Darwin–Breit interaction from unretarded photon exchange

Statement

Take SI units, Coulomb gauge and charges q₁, q₂ with velocities v₁, v₂ and separation r along the unit vector n. Exchange of one transverse photon at frequency ck₀ = 0 adds to their Coulomb energy the Darwin term

V = −q₁q₂[v₁·v₂ + (v₁·n)(v₂·n)]/(8πε₀c²r). (1)

Replacing v by cα, with α the Dirac matrices, gives the Breit operator. Feynman gauge gives the same V at order 1/c², as a Gaunt term plus a retardation term:

V_G = −q₁q₂ v₁·v₂/(4πε₀c²r),
V_R = q₁q₂[v₁·v₂ − (v₁·n)(v₂·n)]/(8πε₀c²r).

Proof from one mode

Couple prescribed static currents j₁, j₂ to one real, normalised transverse mode u of frequency Ω = ck and annihilation operator a:

H = ħΩa†a + (g₁ + g₂)(a + a†),
gᵢ = −Jᵢ√(ħ/(2ε₀Ω)), Jᵢ = ∫jᵢ·u d³r.

Completing the square lowers every level by (g₁ + g₂)²/(ħΩ). The cross term is the interaction, −J₁J₂/(ε₀c²k²). It contains the propagator 1/(k² − k₀²) at k₀ = 0. Summing over transverse modes gives, in Fourier components,

V = −(1/(ε₀c²)) ∫ [j₁*·j₂/k² − (k·j₁*)(k·j₂)/k⁴] d³k/(2π)³. (2)

For point charges jᵢ = qᵢvᵢ exp(−ik·rᵢ). The transform of 1/k² is 1/(4πr). Since ∇²r = 2/r, that of kₐkₑ/k⁴ is ∂ₐ∂ₑr/(8π) = (δₐₑ − nₐnₑ)/(8πr). The two terms of (2) are therefore V_G and V_R, whose sum is (1). The Dirac current qcψ†αψ supplies the replacement v → cα.

In Feynman gauge the kernel is (ρ₁*ρ₂ − j₁*·j₂/c²)/[ε₀(k² − k₀²)], with charge densities ρᵢ. Expansion for k₀² ≪ k² gives the Coulomb term, the Gaunt term and k₀²ρ₁*ρ₂/(ε₀k⁴). Charge conservation, ck₀ρᵢ = k·jᵢ, turns the last into the second term of (2).

One-orbital model of the mercury K shell

Assume two electrons in the 1s Dirac doublet of a fixed point nucleus, interacting in first order, without self-energy or vacuum polarisation. Let E_h be the hartree, a₀ the Bohr radius, and

ζ = Ze²/(4πε₀ħc), γ = √(1 − ζ²), b = Γ(4γ + 1)/[16^γ Γ(2γ + 1)²].

For γ > 1/2 the Coulomb and Breit energies are

E_C = ZE_h(1 − b)/γ,
E_B = (2/3)ζ²ZE_h[2γ + 1 − (6γ + 1)b]/[γ(2γ − 1)]. (3)

Proof. The doublet is degenerate, so k₀ = 0. Its upper and lower components are √(w(1 + γ)/2) χ and i√(w(1 − γ)/2) σ·r̂ χ, with Pauli matrices σ and a constant spinor χ. The spherical density w distributes x = 2Zr/a₀ as x^(2γ)e^(−x)/Γ(2γ + 1). The current is −ecζw σ×r̂. It is divergence-free, so V_R contributes nothing.

Angular integration of V_G selects the dipole term of 1/r₁₂:

E_B = −(2/9)ζ²⟨σ₁·σ₂⟩ 2ZE_h M₁, E_C = 2ZE_h M₀.

Antisymmetry requires the singlet, ⟨σ₁·σ₂⟩ = −3. Here Mₗ is the mean of x_min^l/x_max^(l+1) for the two electrons. Integrating over x₁ + x₂ at fixed t = x_min/(x₁ + x₂) leaves

Mₗ = 2·16^γ b ∫₀^(1/2) t^(2γ+l)(1 − t)^(2γ−l−1) dt.

Splitting one factor t into 1/2 − (1 − 2t)/2 gives M₀ = (1 − b)/(2γ). Integration by parts gives M₁ = [(2γ + 1)M₀ − 2b]/(2γ − 1), and (3) follows.

Numbers and comparison

For Z = 80, γ = 0.8119 and b = 0.4104, so E_C = 1580.9 eV and E_B = 209.2 eV. Inserting the current directly into the general mode sum (2) gives

E_B = (e²ζ²/(π²ε₀)) ∫₀^∞ f² dk, f = ∫w (sin kr − kr cos kr)/(kr)² d³r.

Numerical integration yields 209.2 eV, in agreement with (3).

The nuclear charge Z is varied in the plot, which compares the energies (3) with their small-ζ limits 5ZE_h/8 and ζ²ZE_h/4, obtained by setting γ = 1 and b = 3/8. The Breit energy grows roughly as Z³ and the Coulomb energy roughly as Z, and both rise above these limits for heavy nuclei. At mercury, Z = 80, E_B has reached 13% of E_C.

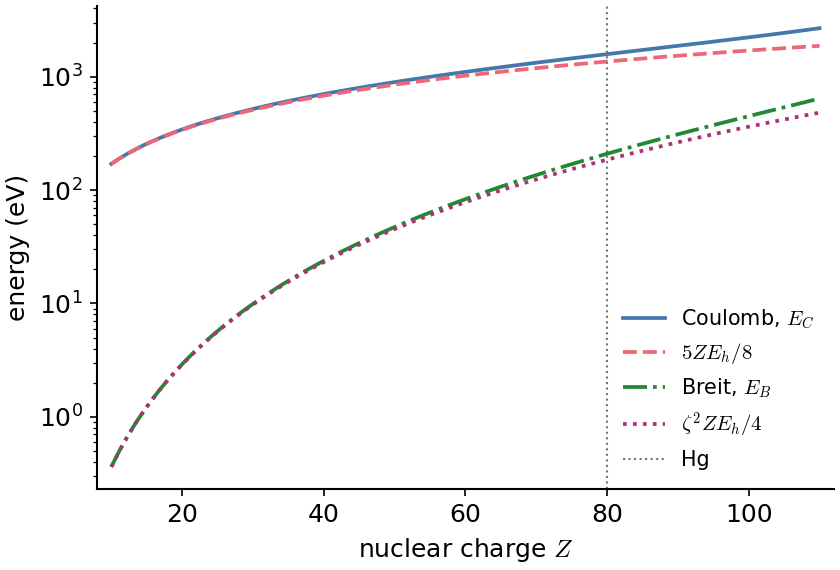

With electron mass m, the model's K-shell binding energy in Hg⁷⁸⁺ is mc²(1 − γ) − E_C − E_B. The Dirac value, 96.116 keV, falls to 94.535 keV through Coulomb repulsion and to 94.326 keV through transverse photon exchange.